## Can two peak temperatures give me both $A$ and $E$ for disilane decomposition?

I am working an exercise on $\mathrm{Si_2H_6}$ in a gas parcel approaching a wafer at 1000 K. The parcel starts at 300 K and heats at a constant rate $b$ until it reaches the wafer temperature. The quantity followed is the amount of $\mathrm{Si_2H_6}$ lost per unit time, and $T^*$ is the parcel temperature at which this loss rate peaks. The readings were made up for the exercise and rounded as data would be:

| Run | $b$ (K/s) | $T^*$ (K) |
|---|---:|---:|
| 1 | 1000 | 797 |
| 2 | 100 | 747 |

Each temperature has a standard error of 1 K, rounding included, and each heating rate has one of 1 %. The four errors are independent.

The loss is first order, with $k=A\,e^{-E/(RT)}$ and the same constant $A$ and $E$ in both runs. What are $A$ and $E$, and how uncertain are they? Can I take $E$ from the slope of $\ln b$ against $1/T^*$? And what does the result say about $k$ at the wafer temperature?

---

## Answer

Yes, two peaks determine both parameters. The slope of $\ln b$ overestimates $E$, however, because the peak condition also contains $T^{*2}$.

### The peak condition

Let $n$ be the amount of $\mathrm{Si_2H_6}$ left in the parcel, and write $\theta=E/R$, which is a temperature. The loss rate is

$$r=-\frac{dn}{dt}=kn .$$

With $dT/dt=b$, the rate constant changes as $dk/dt=k\,\theta b/T^2$. Therefore

$$\frac{dr}{dt}=n\frac{dk}{dt}+k\frac{dn}{dt}
=r\left(\frac{\theta b}{T^2}-k\right).$$

For positive $A$, $E$ and $b$, the first term in the bracket falls with temperature while $k$ rises. The bracket is positive at low temperature and negative at high temperature, so it has one zero, and $r$ has its maximum there:

$$\frac{E\,b}{R\,T^{*2}}=A\,e^{-E/(RT^*)}.$$

The starting amount cancels. Both readings lie between the starting temperature and the wafer temperature, so both are maxima within the ramp and not at its end.

### Solving for the parameters

Write the condition for each run and divide one by the other. This removes $A$:

$$\frac{b_1T_2^2}{b_2T_1^2}=e^{\theta D},
\qquad D=\frac1{T_2}-\frac1{T_1}.$$

Here $T_1$ and $T_2$ are the two peak temperatures. Hence

$$\theta=\frac1D\ln\frac{b_1T_2^2}{b_2T_1^2},
\qquad
A=\frac{\theta b_1}{T_1^2}\,e^{\theta/T_1}.$$

The readings give:

- $\theta$ = 2.59 × 10⁴ K, so $E$ = 215 kJ/mol
- $k(T_1)$ = 40.7 s⁻¹
- $A$ = 5.1 × 10¹⁵ s⁻¹

These are the parameters of the exercise's model, inferred from made-up readings.

### What the slope of $\ln b$ gives

Leaving out the squared temperatures gives

$$\theta_{\text{slope}}=\frac{\ln(b_1/b_2)}{D}
=\theta+\frac{2\ln(T_1/T_2)}{D}.$$

The extra term raises $E$ by 12.8 kJ/mol. That exceeds the standard error of $E$ found below. The slope to use is that of $\ln(b/T^{*2})$ against $1/T^*$, which equals $-\theta$.

### How the reading errors reach $E$

Let $\delta T_i$ and $\delta b_i$ be small errors in the readings. To first order, differentiating the formula for $\theta$ gives

$$\delta\theta=\frac{e_1-e_2}{D},
\qquad
e_i=\frac{\delta b_i}{b_i}-g_i\,\delta T_i,
\qquad
g_i=\frac{\theta/T_i+2}{T_i}.$$

In $g_i$, the 2 comes from $T_i^2$ in the logarithm, and $\theta/T_i$ comes from the change in $D$. If $T_1$ is read too high, $E$ comes out too low. If $T_2$ is read too high, $E$ comes out too high.

For independent errors, with $\sigma_T$ the standard error of a temperature and $\sigma_b$ the relative standard error of a heating rate,

$$s_i^2=\sigma_b^2+g_i^2\sigma_T^2,
\qquad
\sigma_E=\frac{R}{D}\sqrt{s_1^2+s_2^2}.$$

The separate contributions are:

| Source | Contribution to $\sigma_E$ (kJ/mol) |
|---|---:|
| $T_1$ | 4.3 |
| $T_2$ | 4.9 |
| $b_1$ | 0.99 |
| $b_2$ | 0.99 |
| Combined in quadrature | 6.6 |

Thus $E$ = 215 ± 6.6 kJ/mol. Either temperature reading contributes more than the two heating rates together.

An offset shared by both temperatures acts differently. Setting $\delta T_1=\delta T_2=\delta$ gives

$$\delta E=\frac{R(g_2-g_1)}{D}\,\delta .$$

The two effects partly cancel. A shared offset of +1 K raises $E$ by 0.57 kJ/mol, which is less than the standard error from the independent errors.

### How they reach $A$ and $k$

Take the logarithm of the rate constant at any fixed temperature $T$, with rate constants in s⁻¹:

$$\ln k(T)=\ln\frac{\theta b_1}{T_1^2}
+\theta\left(\frac1{T_1}-\frac1T\right).$$

Its first-order error is

$$\delta\ln k(T)=(1+c)\,e_1-c\,e_2,
\qquad
c(T)=\frac1D\left(\frac1\theta+\frac1{T_1}-\frac1T\right),$$

and so

$$\sigma_{\ln k}^2=(1+c)^2s_1^2+c^2s_2^2 .$$

Since $k\to A$ as $T\to\infty$, dropping $1/T$ from $c$ gives the error of $\ln A$. It is 1.1, or in decimal logarithms

$\log_{10}(A\,/\,\mathrm{s^{-1}})$ = 15.7 ± 0.5.

At the wafer temperature of 1000 K, the same constants give $k$ = 3.0 × 10⁴ s⁻¹, with a standard error of 0.27 in $\ln k$. One standard error therefore multiplies or divides $k$ by 1.30.

This error is smaller than that of $\ln A$ because the errors of $A$ and $E$ are linked: the same $e_1$ and $e_2$ enter both. Treating them as independent would give

$$\sqrt{\sigma_{\ln A}^2+\left(\frac{\sigma_E}{RT}\right)^2},$$

which is 1.3 at the wafer temperature instead of 0.27. To carry the result to another temperature, use the formula for $\sigma_{\ln k}$, which keeps the link.

How well do the two peaks fix $k$ at other temperatures? The plot shows the standard error of $\ln k$ against $T$, with and without the link between the errors of $A$ and $E$, for the given readings and standard errors of 1 K in each peak temperature and 1 % in each heating rate. With the link kept, the error is smallest near the measured peaks and grows on both sides; treating the errors as independent misses this minimum and gives too large an error throughout the range shown.

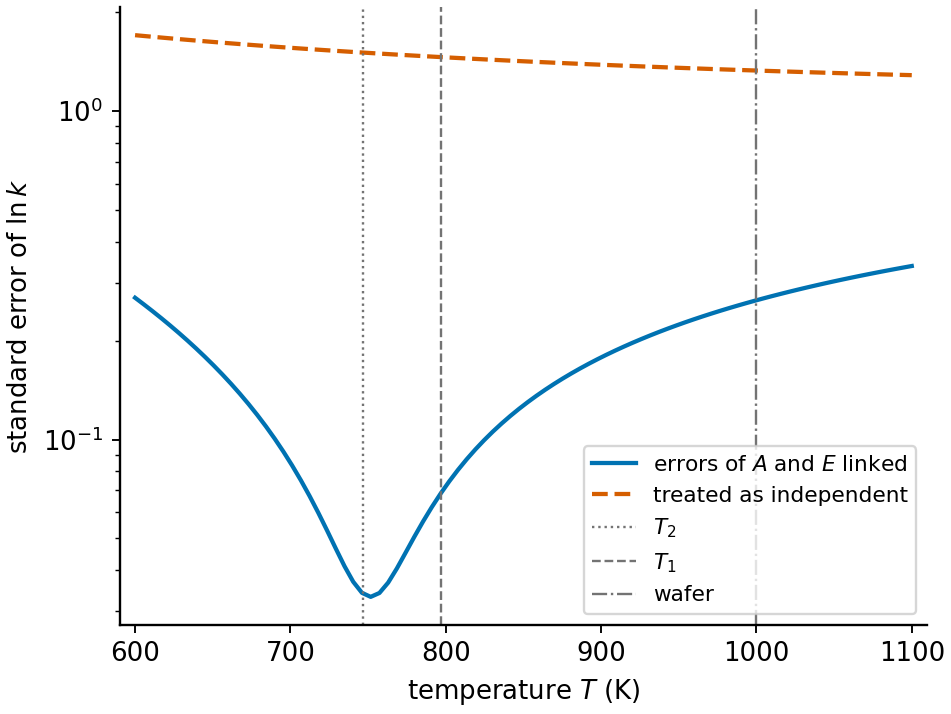

